# Derivative-coupling sum rules and the balance of angular momentum by the Berry force

## 1. Premises and notation

I consider nuclei $A$ with masses $M_A$ and positions $\mathbf X_A$, measured like the electron coordinates from one origin fixed in an inertial frame. I collect the Cartesian components into $X=(X_\alpha)$, write $\partial_\alpha=\partial/\partial X_\alpha$, and let $M_\alpha$ be the mass of the nucleus to which $\alpha$ belongs. The electronic momentum and angular momenta are

$$\mathbf p=\sum_i\mathbf p_i,\qquad \mathbf l=\sum_i\mathbf r_i\times\mathbf p_i,\qquad \mathbf s=\sum_i\mathbf s_i,\qquad \mathbf j=\mathbf l+\mathbf s .$$

None of these operators depends on $X$. Brackets denote integration over electronic coordinates and spins at fixed $X$. Rotations are active and right-handed. I work from three premises.

**P1: covariance.** The electronic Hamiltonian $H(X)$, which includes the nuclear repulsion, is Hermitian and smooth in $X$. For every rigid motion $g$ of the nuclei it obeys

$$H(gX)=U(g)\,H(X)\,U(g)^\dagger . \tag{1}$$

Here $U=\exp(-i\eta\,\mathbf w\cdot\mathbf p/\hbar)$ for a translation by the distance $\eta$ along the unit vector $\mathbf w$, and $U=\exp(-i\eta\,\mathbf w\cdot\mathbf j/\hbar)$ for a rotation by the angle $\eta$ about $\mathbf w$. The electronic kinetic energy, the Coulomb energies and spin–orbit terms of the form $f_A(|\mathbf r_i-\mathbf X_A|)\,[(\mathbf r_i-\mathbf X_A)\times\mathbf p_i]\cdot\mathbf s_i$ satisfy (1), because each is a scalar built from coordinate differences, momenta and spins. A spin–orbit term keeps its value when the spins are turned together with the orbits, so the generator of rotations has to be $\mathbf l+\mathbf s$.

**P2: an isolated level.** In the region considered, $E(X)$ is an eigenvalue of constant finite multiplicity $N$, separated from the rest of the spectrum by a gap. I choose a smooth orthonormal basis $|n(X)\rangle$, $n=1,\dots,N$, of its eigenspace and define the projectors

$$\Pi=\sum_{n=1}^N|n\rangle\langle n|,\qquad Q=1-\Pi .$$

I allow $N>1$ because, by Kramers' theorem, the levels of a time-reversal-invariant Hamiltonian with an odd number of electrons have even multiplicity.

**P3: motion on that level.** The nuclei are classical, the electronic state is confined to the eigenspace of $E(X)$, and the motion makes the action of the combined system stationary. This premise enters from section 4 on.

## 2. Covariance in infinitesimal form

A rigid motion with small parameter $\eta$ displaces $X_\alpha$ by $\eta\,\xi_\alpha$. I write $D=\sum_\alpha\xi_\alpha\partial_\alpha$ for the derivative along this displacement and $G$ for the electronic generator. Translations and rotations can then be treated together:

| Motion | Displacement $\boldsymbol\xi_A$ | $D$ | $G$ |
|---|---|---|---|
| translation | $\mathbf w$ | $\mathbf w\cdot\sum_A\nabla_A$ | $\mathbf w\cdot\mathbf p$ |
| rotation | $\mathbf w\times\mathbf X_A$ | $\mathbf w\cdot\sum_A\mathbf X_A\times\nabla_A$ | $\mathbf w\cdot\mathbf j$ |

The second row uses $(\mathbf w\times\mathbf X_A)\cdot\nabla_A=\mathbf w\cdot(\mathbf X_A\times\nabla_A)$. Differentiating (1) with respect to $\eta$ at $\eta=0$ gives

$$DH=-\frac{i}{\hbar}\,[G,H]. \tag{2}$$

Next I apply $D$ to the eigenvalue equation $H|n\rangle=E|n\rangle$:

$$(DH)|n\rangle+(H-E)\,D|n\rangle=(DE)\,|n\rangle .$$

Since $[G,H]|n\rangle=(E-H)\,G|n\rangle$, equation (2) turns the first term into $(i/\hbar)(H-E)\,G|n\rangle$, and I obtain

$$(H-E)\Big(D+\frac{i}{\hbar}G\Big)|n\rangle=(DE)\,|n\rangle . \tag{3}$$

Multiplication by $\langle n|$ annihilates the left side. Hence $DE=0$ for every $\mathbf w$, that is,

$$\sum_A\nabla_AE=0,\qquad \sum_A\mathbf X_A\times\nabla_AE=0 . \tag{4}$$

The potential energy surface exerts no net force and no net torque on the nuclei.

The right side of (3) is therefore zero. By P2 the operator $H-E$ is invertible on the range of $Q$, so the component of $(D+iG/\hbar)|n\rangle$ outside the level vanishes:

$$Q\,D|n\rangle=-\frac{i}{\hbar}\,Q\,G|n\rangle . \tag{5}$$

I have put no condition on the basis beyond smoothness. Equation (5) thus holds for any choice of phases and any $X$-dependent mixing within the level.

## 3. The sum rules

For two electronic eigenstates I define the derivative coupling by

$$\mathbf d^A_{mn}=\langle m|\nabla_A n\rangle , \tag{6}$$

with Cartesian components $d_{\alpha,mn}$. Differentiating $\langle m|n\rangle=\delta_{mn}$ shows that $d_{\alpha,mn}=-d_{\alpha,nm}^{\,*}$, so each matrix $d_\alpha$ is anti-Hermitian.

### States of different energy

Let $|m\rangle$ be an eigenstate whose energy differs from $E$. Then $\langle m|Q=\langle m|$, and (5) gives $\sum_\alpha\xi_\alpha d_{\alpha,mn}=-(i/\hbar)\langle m|G|n\rangle$. I insert the two rows of the table and use the fact that $\mathbf w$ is arbitrary:

$$\boxed{\;\sum_A\mathbf d^A_{mn}=-\frac{i}{\hbar}\langle m|\mathbf p|n\rangle,\qquad \sum_A\mathbf X_A\times\mathbf d^A_{mn}=-\frac{i}{\hbar}\langle m|\mathbf l+\mathbf s|n\rangle .\;} \tag{7}$$

Between different levels these sum rules hold in every basis. They show that a rigid translation or rotation of the nuclei couples two levels whenever the corresponding electronic generator has a matrix element between them.

### States of the same level

Equation (5) leaves the component inside the level open. I give it a name, writing for $m,n\le N$

$$\sum_\alpha\xi_\alpha d_{\alpha,mn}=-\frac{i}{\hbar}\langle m|G|n\rangle+\Lambda_{mn},\qquad \Lambda_{mn}=\langle m|\Big(D+\frac{i}{\hbar}G\Big)|n\rangle . \tag{8}$$

Under a change of basis $|n'\rangle=\sum_m|m\rangle S_{mn}(X)$ with unitary $S$, the product rule gives $\Lambda'=S^\dagger\Lambda S+S^\dagger DS$. The validity of (7) within a level, including the diagonal case $m=n$, is therefore a condition on the basis.

Near a non-collinear configuration I can construct a basis that meets this condition. No rigid motion other than the identity leaves three non-collinear points in place. Each neighbouring configuration can consequently be written in one way as $gX^0$, with $g$ near the identity and $X^0$ a configuration of standard position and orientation, labelled by the internal coordinates. I choose the basis smoothly on the configurations $X^0$ and extend it by

$$|n(gX^0)\rangle=U(g)\,|n(X^0)\rangle .$$

By (1) these vectors are eigenstates with the same energy. Near the identity $U(g')U(g)=U(g'g)$, so they obey $|n(g'X)\rangle=U(g')|n(X)\rangle$ at every $X$ of the neighbourhood. Differentiation gives $D|n\rangle=-(i/\hbar)G|n\rangle$, which means $\Lambda=0$ for all translations and rotations. In this *co-moving basis*, (7) holds for all pairs of states.

At a collinear configuration there is an obstruction. Let the nuclei lie on a line through the origin with direction $\mathbf w$. A rotation about this line has $\xi_\alpha=0$, so the left side of (8) vanishes and $\Lambda_{mn}=(i/\hbar)\langle m|\mathbf w\cdot\mathbf j|n\rangle$ in every basis. If the level carries angular momentum along the axis, no basis satisfies the axial component of the rotational rule within the level. I therefore base the conservation laws on (5), which holds at collinear configurations too.

## 4. The Berry force

Following P3, I write the electronic state as $|\psi\rangle=\sum_{n=1}^Nc_n(t)\,|n(X(t))\rangle$. From here on $d_\alpha$ denotes the $N\times N$ block of the coupling within the level, and $c$ is the column of amplitudes. The Lagrangian is the nuclear kinetic energy plus $\langle\psi|i\hbar\,\mathrm d/\mathrm dt-H|\psi\rangle$:

$$\mathcal L=\frac12\sum_\alpha M_\alpha\dot X_\alpha^2+i\hbar\,c^\dagger\dot c+i\hbar\sum_\beta\dot X_\beta\,c^\dagger d_\beta c-E\,c^\dagger c . \tag{9}$$

Variation with respect to $c^\dagger$ gives

$$\dot c=-\frac{i}{\hbar}E\,c-\sum_\beta\dot X_\beta\,d_\beta\,c . \tag{10}$$

The matrix acting on $c$ is anti-Hermitian, so the norm is constant, and I set $c^\dagger c=1$. Variation with respect to $X_\alpha$ gives

$$M_\alpha\ddot X_\alpha+i\hbar\frac{\mathrm d}{\mathrm dt}\big(c^\dagger d_\alpha c\big)=-\partial_\alpha E+i\hbar\sum_\beta\dot X_\beta\,c^\dagger(\partial_\alpha d_\beta)\,c .$$

I evaluate the time derivative with (10) and its adjoint, $\dot c^\dagger=(i/\hbar)E\,c^\dagger+\sum_\beta\dot X_\beta\,c^\dagger d_\beta$. The terms in $E$ cancel, leaving

$$\frac{\mathrm d}{\mathrm dt}\big(c^\dagger d_\alpha c\big)=\sum_\beta\dot X_\beta\,c^\dagger\big(\partial_\beta d_\alpha+[d_\beta,d_\alpha]\big)c .$$

The nuclear equation of motion becomes

$$M_\alpha\ddot X_\alpha=-\partial_\alpha E+F_\alpha,\qquad F_\alpha=\sum_\beta\big(c^\dagger\Omega_{\alpha\beta}\,c\big)\dot X_\beta , \tag{11}$$

$$\Omega_{\alpha\beta}=i\hbar\big(\partial_\alpha d_\beta-\partial_\beta d_\alpha+[d_\alpha,d_\beta]\big). \tag{12}$$

I call $F$ the Berry force and $\Omega$ the Berry curvature; the factor $\hbar$ is included in $\Omega$. Because $\Omega_{\alpha\beta}=-\Omega_{\beta\alpha}$, the power $\sum_\alpha F_\alpha\dot X_\alpha$ is zero. The sum of nuclear kinetic energy and $E$ is thus conserved both with and without the Berry force.

To use (5) I need the curvature in terms of $Q$. In the first two terms of (12) the second derivatives of $|n\rangle$ cancel:

$$(\partial_\alpha d_\beta-\partial_\beta d_\alpha)_{mn}=\langle\partial_\alpha m|\partial_\beta n\rangle-\langle\partial_\beta m|\partial_\alpha n\rangle .$$

For the commutator I use $\langle m|\partial_\alpha k\rangle=-\langle\partial_\alpha m|k\rangle$ and sum over the states $k$ of the level, which gives $(d_\alpha d_\beta)_{mn}=-\langle\partial_\alpha m|\Pi|\partial_\beta n\rangle$. Adding the two contributions replaces $1-\Pi$ by $Q$:

$$\Omega_{\alpha\beta,mn}=i\hbar\big(\langle\partial_\alpha m|Q|\partial_\beta n\rangle-\langle\partial_\beta m|Q|\partial_\alpha n\rangle\big). \tag{13}$$

This matrix is Hermitian in $m,n$, so the force is real. Under a change of basis, $Q$ removes the terms containing derivatives of $S$. Then $\Omega\to S^\dagger\Omega S$ while $c\to S^\dagger c$, and the force is independent of the basis.

## 5. Momentum and angular momentum balance

I first find the rate of change of an electronic expectation value. The time derivative of the state splits into a part inside the level, fixed by (10), and a part outside it:

$$\Pi|\dot\psi\rangle=-\frac{i}{\hbar}E|\psi\rangle,\qquad Q|\dot\psi\rangle=\sum_{n,\beta}c_n\dot X_\beta\,Q|\partial_\beta n\rangle .$$

Let $O$ be a Hermitian electronic operator that depends neither on $X$ nor on time. In $\langle\dot\psi|O|\psi\rangle+\langle\psi|O|\dot\psi\rangle$ the two contributions from inside the level cancel, so

$$\frac{\mathrm d\langle O\rangle}{\mathrm dt}=\langle\psi|OQ|\dot\psi\rangle+\langle\dot\psi|QO|\psi\rangle . \tag{14}$$

Now I project the Berry force on a rigid displacement. In (11) and (13), the sum over $\beta$ with $\dot X_\beta$ produces $Q|\dot\psi\rangle$, and the sum over $\alpha$ with $\xi_\alpha$ produces $D$:

$$\sum_\alpha\xi_\alpha F_\alpha=i\hbar\Big(\sum_m c_m^*\langle Dm|Q|\dot\psi\rangle-\sum_n\langle\dot\psi|Q|Dn\rangle\,c_n\Big).$$

Equation (5) and its adjoint give $\sum_nc_nQ|Dn\rangle=-(i/\hbar)QG|\psi\rangle$ and $\sum_mc_m^*\langle Dm|Q=(i/\hbar)\langle\psi|GQ$. Both terms acquire the factor $i\hbar\cdot i/\hbar=-1$, and comparison with (14) yields

$$\sum_\alpha\xi_\alpha F_\alpha=-\langle\psi|GQ|\dot\psi\rangle-\langle\dot\psi|QG|\psi\rangle=-\frac{\mathrm d\langle G\rangle}{\mathrm dt}. \tag{15}$$

For translations and rotations this reads

$$\boxed{\;\sum_A\mathbf F_A=-\frac{\mathrm d\langle\mathbf p\rangle}{\mathrm dt},\qquad \boldsymbol\tau\equiv\sum_A\mathbf X_A\times\mathbf F_A=-\frac{\mathrm d\langle\mathbf l+\mathbf s\rangle}{\mathrm dt}.\;} \tag{16}$$

The Berry torque on the nuclei is minus the rate of change of the electronic angular momentum. In deriving (16) I used the expression for $F$ and the electronic equation (10), but not the nuclear acceleration. The identity therefore holds along any smooth nuclear path in the region where P2 holds.

Let $\mathbf P=\sum_AM_A\dot{\mathbf X}_A$ and $\mathbf L=\sum_A\mathbf X_A\times M_A\dot{\mathbf X}_A$ be the kinetic momentum and angular momentum of the nuclei. By (4) the gradient term of (11) contributes to neither $\dot{\mathbf P}$ nor $\dot{\mathbf L}$. Along a solution of (11), then, $\dot{\mathbf P}=\sum_A\mathbf F_A$ and $\dot{\mathbf L}=\boldsymbol\tau$, and (16) gives

$$\frac{\mathrm d}{\mathrm dt}\big(\mathbf P+\langle\mathbf p\rangle\big)=0,\qquad \frac{\mathrm d}{\mathrm dt}\big(\mathbf L+\langle\mathbf l+\mathbf s\rangle\big)=0 . \tag{17}$$

I draw three consequences.

**Dynamics without the Berry force.** If I drop $F$ from (11) and keep (10), equation (4) gives

$$\dot{\mathbf L}=0,\qquad \frac{\mathrm d}{\mathrm dt}\big(\mathbf L+\langle\mathbf j\rangle\big)=\frac{\mathrm d\langle\mathbf j\rangle}{\mathrm dt}=-\boldsymbol\tau , \tag{18}$$

where $\boldsymbol\tau$ is the omitted torque evaluated on the path. Such Born–Oppenheimer dynamics conserves the nuclear angular momentum. It conserves the total if and only if $\langle\mathbf j\rangle$ stays constant. The same argument applies to $\mathbf P$ and $\langle\mathbf p\rangle$.

**Canonical momenta.** The momentum conjugate to $X_\alpha$ in (9) is $\pi_\alpha=M_\alpha\dot X_\alpha+i\hbar\,c^\dagger d_\alpha c$. In the co-moving basis, (8) gives $\sum_\alpha\xi_\alpha\pi_\alpha=\sum_\alpha\xi_\alpha M_\alpha\dot X_\alpha+\langle G\rangle$. In that basis the canonical angular momentum of the nuclei is already the total angular momentum of nuclei and electrons.

**The role of spin–orbit coupling.** If $H$ commutes with $\mathbf s$, then $\mathbf s|\psi\rangle$ lies in the level and $Q\,\mathbf s|\psi\rangle=0$. By (14), $\langle\mathbf s\rangle$ is then constant. A change of spin on one level requires a spin-dependent term in $H$, and (16) passes the resulting change of $\langle\mathbf l+\mathbf s\rangle$ to the nuclei.

## 6. Illustration: spin flip in a model of Cl(²P) + H₂

### The model and its lowest doublet

I represent the ²P atom by the six states $|m_l,m_s\rangle$ with orbital quantum number 1 and spin 1/2, with Condon–Shortley phases. These states travel with the atom, and $\mathbf p$ is set to zero in their space. I represent H₂ by a structureless particle at the relative position $\mathbf R=R\,\mathbf e_3$ and assume

$$H=V_0(R)+\Delta(R)\,\frac{(\mathbf l\cdot\mathbf e_3)^2}{\hbar^2}-\zeta\,\frac{\mathbf l\cdot\mathbf s}{\hbar^2},\qquad \Delta>0,\quad\zeta>0 . \tag{19}$$

Here $\Delta$ is the Π–Σ splitting and $\zeta$ the spin–orbit constant of the model. This Hamiltonian is a scalar that depends on the positions through $\mathbf R$, so it satisfies P1. The Berry forces on the two partners are opposite, and in the centre-of-mass frame $\mathbf L=\mu\,\mathbf R\times\dot{\mathbf R}$ and $\boldsymbol\tau=\mathbf R\times\mathbf F$, with reduced mass $\mu$ and $\mathbf F$ the force on H₂.

I quantise along $\mathbf e_3$, so that $\nu=m_l+m_s$ is a good quantum number. The states with $\nu=\pm3/2$ have energy $V_0+\Delta-\zeta/2$. For $\nu=1/2$, in the basis $|0,\uparrow\rangle$, $|1,\downarrow\rangle$,

$$H-V_0=\begin{pmatrix}0&-\zeta/\sqrt2\\-\zeta/\sqrt2&\Delta+\zeta/2\end{pmatrix},$$

and the block with $\nu=-1/2$ is the same in the basis $|0,\downarrow\rangle$, $|{-1},\uparrow\rangle$. The lower eigenvalue is

$$E=V_0+\tfrac12\big(\Delta+\tfrac12\zeta-W\big),\qquad W=\sqrt{(\Delta+\zeta/2)^2+2\zeta^2},$$

and it belongs to the Kramers doublet

$$|+\rangle=\cos\chi\,|0,\uparrow\rangle+\sin\chi\,|1,\downarrow\rangle,\qquad |-\rangle=\cos\chi\,|0,\downarrow\rangle+\sin\chi\,|{-1},\uparrow\rangle ,$$

with $\cos2\chi=(\Delta+\zeta/2)/W$ and $\sin2\chi=\sqrt2\,\zeta/W$. The other doublet with $|\nu|=1/2$ lies higher by $W$. The doublet with $|\nu|=3/2$ lies higher by $(\Delta+W-3\zeta/2)/2$, which is positive because $W>3\zeta/2$ for $\Delta>0$. So P2 holds with $N=2$.

I take the collision plane as the $xz$ plane and use the right-handed axes

$$\mathbf e_1=(\cos\phi,0,-\sin\phi),\qquad\mathbf e_2=(0,1,0),\qquad\mathbf e_3=(\sin\phi,0,\cos\phi).$$

The doublet at angle $\phi$ is defined by applying $\exp(-i\phi j_y/\hbar)$ to the doublet at $\phi=0$. With $j_k=\mathbf e_k\cdot\mathbf j$, the raising operator $j_1+ij_2$ takes $|0,\downarrow\rangle$ to $\hbar(\sqrt2\,|1,\downarrow\rangle+|0,\uparrow\rangle)$ and $|{-1},\uparrow\rangle$ to $\hbar\sqrt2\,|0,\uparrow\rangle$. Its element between $\langle+|$ and $|-\rangle$ is $\hbar\kappa$, where

$$\kappa=\cos^2\chi+2\sqrt2\,\sin\chi\cos\chi=\frac12+\frac{2\Delta+9\zeta}{4W}. \tag{20}$$

Within the doublet, $(j_1,j_2,j_3)$ is therefore represented by $(\hbar/2)(\kappa\sigma_1,\kappa\sigma_2,\sigma_3)$, with Pauli matrices $\sigma_k$. In terms of the Bloch vector $u_k=c^\dagger\sigma_kc$,

$$\langle\mathbf j\rangle=\frac\hbar2\big(\kappa u_1\mathbf e_1+\kappa u_2\mathbf e_2+u_3\mathbf e_3\big). \tag{21}$$

### Transport of the spin

The radial coupling within the doublet vanishes, because its two states have real normalised coefficients and different $\nu$. The basis is co-moving for rotations about $y$, so the rotational sum rule gives $d_\phi=-(i/2)\kappa\sigma_2$. Apart from an overall phase, (10) becomes $\dot c=(i/2)\kappa\dot\phi\,\sigma_2c$. Starting from $|+\rangle$ at $\phi=0$, I find

$$c=\begin{pmatrix}\cos(\Theta/2)\\-\sin(\Theta/2)\end{pmatrix},\qquad (u_1,u_2,u_3)=(-\sin\Theta,\,0,\,\cos\Theta),\qquad \Theta=\int_0^\phi\kappa\,\mathrm d\phi' . \tag{22}$$

The vector $\mathbf u=\sum_ku_k\mathbf e_k$ starts along $+z$ and afterwards makes the angle $\phi-\Theta$ with that axis. I define the spin-flip probability as the weight of the doublet state whose Bloch vector points along $-z$:

$$P_{\rm flip}=\frac{1-u_z}{2}=\sin^2\frac{\Theta-\phi}{2}. \tag{23}$$

For $\zeta=0$, equation (20) gives $\kappa=1$. Then $\Theta=\phi$ and there is no flip, in agreement with the last consequence in section 5.

### The torque from the curvature

A small step along $\mathbf e_1$ is a rotation about $\mathbf e_2$, and a small step along $\mathbf e_2$ is a rotation about $-\mathbf e_1$, each by the step length divided by $R$. Equation (5) thus gives

$$Q\,\partial_1|n\rangle=-\frac{i}{\hbar R}\,Qj_2|n\rangle,\qquad Q\,\partial_2|n\rangle=\frac{i}{\hbar R}\,Qj_1|n\rangle ,$$

while $\partial_3|n\rangle=\partial_R|n\rangle$ already lies outside the doublet. Inserting these in (13), I get $\Omega_{12}$ as the doublet block of $i(j_1Qj_2-j_2Qj_1)/(\hbar R^2)$. With $Q=1-\Pi$, $[j_1,j_2]=i\hbar j_3$ and $[\sigma_1,\sigma_2]=2i\sigma_3$, the block of the bracket is $i\hbar^2(1-\kappa^2)\sigma_3/2$. For $\Omega_{31}$ and $\Omega_{23}$, the two terms of (13) combine into $1/R$ times the radial derivative of the doublet blocks of $j_2$ and $j_1$ respectively. With $\kappa'=\mathrm d\kappa/\mathrm dR$,

$$\Omega_{12}=\frac{\hbar(\kappa^2-1)}{2R^2}\,\sigma_3,\qquad \Omega_{31}=\frac{\hbar\kappa'}{2R}\,\sigma_2,\qquad \Omega_{23}=\frac{\hbar\kappa'}{2R}\,\sigma_1 . \tag{24}$$

The velocity is $R\dot\phi\,\mathbf e_1+\dot R\,\mathbf e_3$. Since $u_2=0$, the Berry force is normal to the collision plane, with component $F_2=\hbar[\dot\kappa u_1-(\kappa^2-1)\dot\phi\,u_3]/(2R)$. Its torque is $-RF_2\,\mathbf e_1$:

$$\boldsymbol\tau=\frac\hbar2\Big[(\kappa^2-1)\,\dot\phi\cos\Theta+\dot\kappa\sin\Theta\Big]\mathbf e_1 . \tag{25}$$

To compare with (16), I differentiate (21) using $\dot{\mathbf e}_1=-\dot\phi\,\mathbf e_3$, $\dot{\mathbf e}_3=\dot\phi\,\mathbf e_1$ and $\dot\Theta=\kappa\dot\phi$. The terms along $\mathbf e_3$ cancel, and those along $\mathbf e_1$ add up to minus the right side of (25), as required.

### Numbers

I assume $\Delta(R)=\Delta_0\exp[-(R-R_*)/\rho]$ and choose $V_0$ so that the doublet energy is $E(R)=\varepsilon\,(R_*/R)^2$. The assumed parameters are $\zeta$ = 70 meV, $\Delta_0$ = 100 meV, $R_*$ = 3 Å, $\rho$ = 0.7 Å and $\varepsilon$ = 10 meV. All results below belong to this model under P3.

The masses are 35 amu and 2 amu, the collision energy is $E_c$ = 50 meV, and the impact parameter is $b$ = 2.5 Å. I follow the collision from the inward crossing of $R_0$ = 4 Å, where I prepare $|+\rangle$ and set $\phi=0$, to the outward crossing of the same radius. The gap to the $|\nu|=3/2$ doublet grows with $\Delta$, so on this arc it is smallest at $R_0$, where it is 17.1 meV.

I take the path from dynamics without the Berry force, in order to evaluate the imbalance (18). The motion is then planar, with constant $\mathbf L$ along $y$ of magnitude $b\sqrt{2\mu E_c}$ = 16.8 $\hbar$. For $q=1/R$, conservation of energy reads $b^2(\mathrm dq/\mathrm d\phi)^2+R_t^2q^2=1$, where $R_t^2=b^2+\varepsilon R_*^2/E_c$. The solution is

$$R(\phi)=\frac{R_t}{\cos[\gamma(\phi-\phi_0)]},\qquad \gamma=\frac{R_t}{b},\qquad \phi_0=\frac1\gamma\arccos\frac{R_t}{R_0}.$$

The turning point is at $R_t$ = 2.84 Å, and the arc ends at $\phi=2\phi_0$ = 1.38 rad. Along it, $\kappa$ goes from 1.97 at $R_0$ to 1.67 at the turning point and back. Quadrature of (22) gives a final $\Theta$ of 2.47 rad, and (23) gives $P_{\rm flip}$ = 0.267.

I evaluate $\langle\mathbf j\rangle$ at the two ends from (21), and separately integrate the torque (25) along the arc. The $y$ components are zero, and the others are, in units of $\hbar$:

| Component | Initial $\langle\mathbf j\rangle$ | Final $\langle\mathbf j\rangle$ | Change of $\langle\mathbf j\rangle$ | $\int\boldsymbol\tau\,\mathrm dt$ |
|---|---|---|---|---|
| $x$ | 0 | -0.5006 | -0.5006 | 0.5006 |
| $z$ | 1/2 | 0.5309 | 0.0309 | -0.0309 |

Without the Berry force, $\mathbf L$ stays fixed while the electronic angular momentum changes, so the total changes by a vector of magnitude 0.502 $\hbar$ lying in the collision plane. The angular impulse of the Berry force along the same path is equal and opposite to that vector. Added to $\mathbf L$, it tilts the nuclear angular momentum by 1.71 degrees and restores $\mathbf L+\langle\mathbf l+\mathbf s\rangle$ to its initial value.

The electrons gain angular momentum mainly along $-x$, most of it before the turning point at $\phi_0$ = 0.689 rad, while the smaller gain along $z$ is largely undone on the way out. The curves show the change of $\langle\mathbf j\rangle$ from (21) along the arc with $E_c$ = 50 meV and $b$ = 2.5 Å, which is also the error in the total angular momentum when the Berry force is dropped. The two points are minus the torque (25) integrated over the whole arc, and they fall on the ends of the curves, as (16) requires.

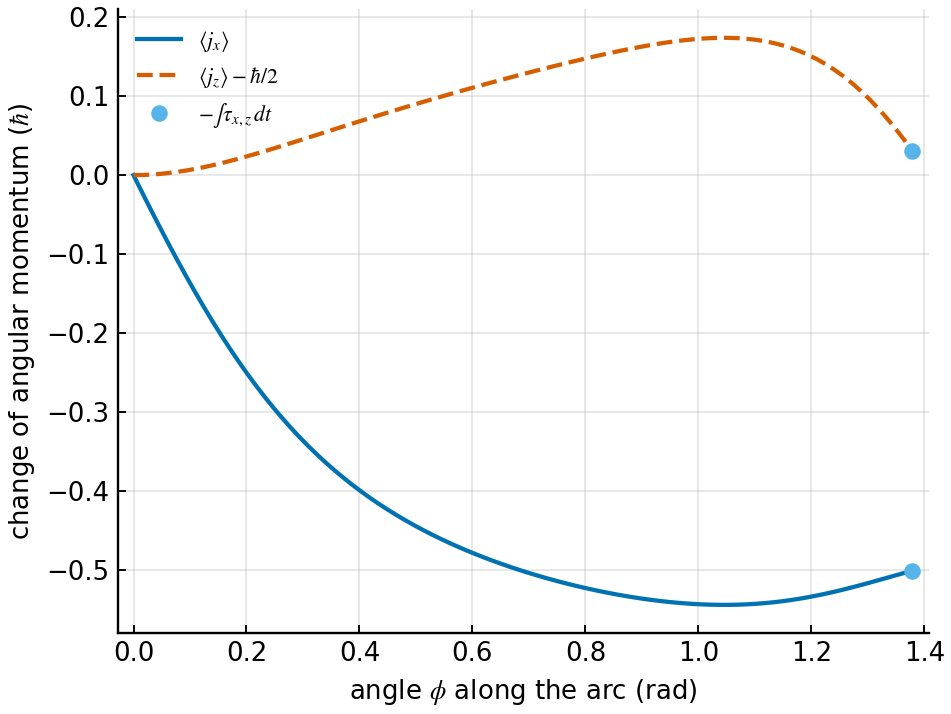

